# Arrest depth of a substrate crack driven by a tensile film

**Result.** A film of thickness $h$ under tensile stress $\sigma$ lies on a stress-free, semi-infinite substrate. Both are isotropic and linear elastic with equal moduli. A long, straight surface crack of depth $a\gg h$, measured from the film surface, has in plane strain, to leading order in $h/a$,

$$K_I=\frac{2\pi}{\sqrt{\pi^2-4}}\,\frac{\sigma h}{\sqrt{\pi a}},\qquad a_*=\frac{4\pi}{\pi^2-4}\left(\frac{\sigma h}{K_c}\right)^2 .$$

The prefactors are 2.59 and 2.14. Here $K_c$ is the substrate toughness, taken equal for growth and arrest, and $a_*\gg h$ is required.

## Question

A model GaAsP film on GaAs has assumed values $\sigma=$ 1 GPa, $h=$ 2 µm and $K_c=$ 0.5 MPa m$^{1/2}$. How does $a_*$ respond to each of these separate changes?

1. $h$ is doubled at fixed $\sigma$.
2. $\sigma$ is multiplied by 0.8.
3. $K_c$ is multiplied by 1.2.
4. The common Young's modulus $E$ is multiplied by 1.1, at fixed misfit strain, Poisson's ratio and substrate fracture energy $\Gamma$.

## Prediction by reasoning

The film acts on a deep crack through the force per unit length $\sigma h$, and $K_I$ falls as $a^{-1/2}$. Hence $a_*$ varies as the square of the force.

1. The force doubles, so the crack goes four times as deep.
2. The force falls, so the crack is shallower, by the square of the stress factor.
3. A tougher substrate stops the crack at a higher $K_I$, hence at a smaller depth.
4. Stress grows as $E$, but $K_c=\sqrt{E'\Gamma}$, with $E'=E/(1-\nu^2)$, grows as $\sqrt E$. The depth therefore increases in proportion to $E$.

## Calculation

| Case | $a_*$ (µm) | ratio to start | $a_*/h$ |
|---|---|---|---|
| start | 34.3 | 1 | 17.1 |
| 1, thickness | 137 | 4 | 34.3 |
| 2, stress | 21.9 | 0.640 | 11.0 |
| 3, toughness | 23.8 | 0.694 | 11.9 |
| 4, modulus | 37.7 | 1.10 | 18.8 |

In every case $a_*$ exceeds ten film thicknesses.

The plot below shows the leading-order $K_I$ against crack depth for the starting film ($\sigma=$ 1 GPa, $h=$ 2 µm), for doubled thickness and for stress multiplied by 0.8, with horizontal lines at $K_c=$ 0.5 MPa m$^{1/2}$ and at 1.2 times that value. Each crack stops where its falling curve meets the toughness line. Doubling the thickness moves this crossing to greater depth, while lowering the stress or raising the toughness moves it to smaller depth.

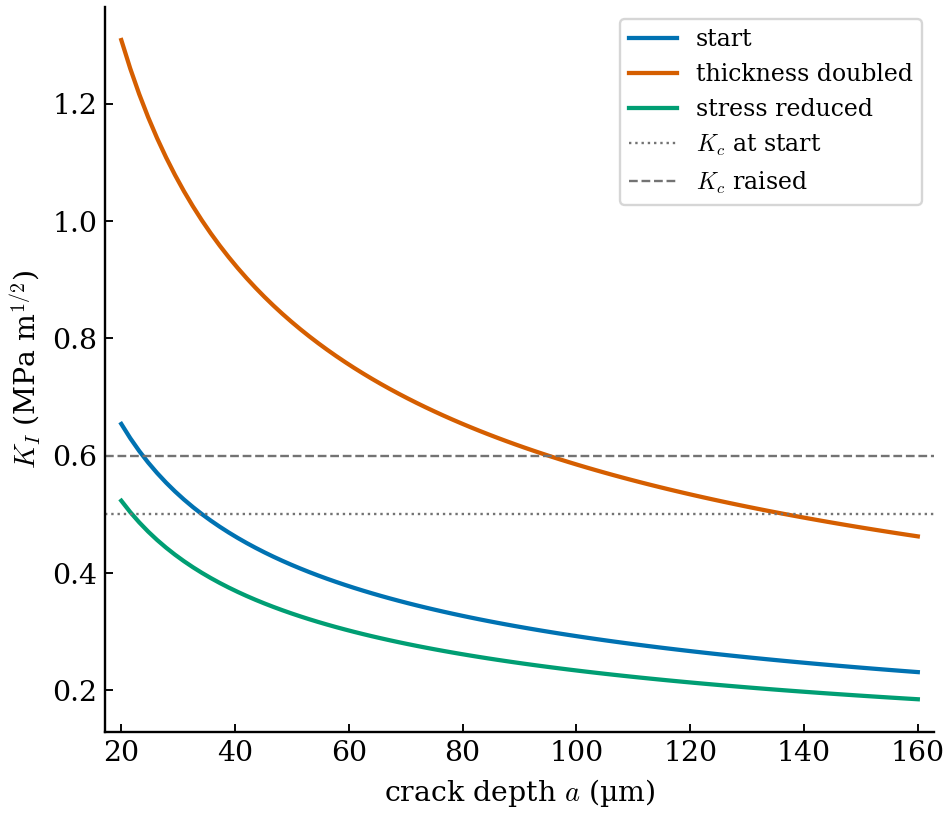

## Proof

By superposition, the crack is loaded by an opening traction $\sigma$ on its faces over the depth $h$. For $h/a\to0$ this becomes a pair of opening forces $P=\sigma h$ per unit length at the mouth.

Close to the mouth, each side is a quarter-plane with force $P$ at its corner, directed along the free surface away from the crack. With $\theta$ measured from that surface, the wedge solution is

$$\sigma_{rr}=\frac{A\cos\theta+B\sin\theta}{r},\qquad \sigma_{\theta\theta}=\sigma_{r\theta}=0 .$$

Force balance gives

$$A=-\frac{4\pi P}{\pi^2-4},\qquad B=\frac{8P}{\pi^2-4}.$$

Now use the path-independent integral

$$M=\int\left(W\,\mathbf x\cdot\mathbf n-\mathbf T\cdot(\mathbf x\cdot\nabla)\mathbf u\right)ds,$$

with origin at the mouth, energy density $W$, outward normal $\mathbf n$ and traction $\mathbf T$. The traction-free faces contribute nothing, because $\mathbf x\cdot\mathbf n=0$ there. Since $\partial u_r/\partial r=\sigma_{rr}/E'$, two small arcs about the mouth give

$$M_0=-\frac1{E'}\int_0^{\pi/2}(A\cos\theta+B\sin\theta)^2d\theta=-\frac{4\pi P^2}{(\pi^2-4)E'} .$$

A contour about the tip gives $aG$, where $G$ is the energy release rate. The two forces balance, so stresses decay faster than $1/r$ and a distant arc gives zero. Thus $M_0+aG=0$. Irwin's relation $G=K_I^2/E'$ then yields the stated $K_I$ with $P=\sigma h$.

Because $dK_I/da=-K_I/(2a)<0$, a growing crack stops when $K_I$ has fallen to $K_c$. Solving $K_I=K_c$ for $a$ gives $a_*$.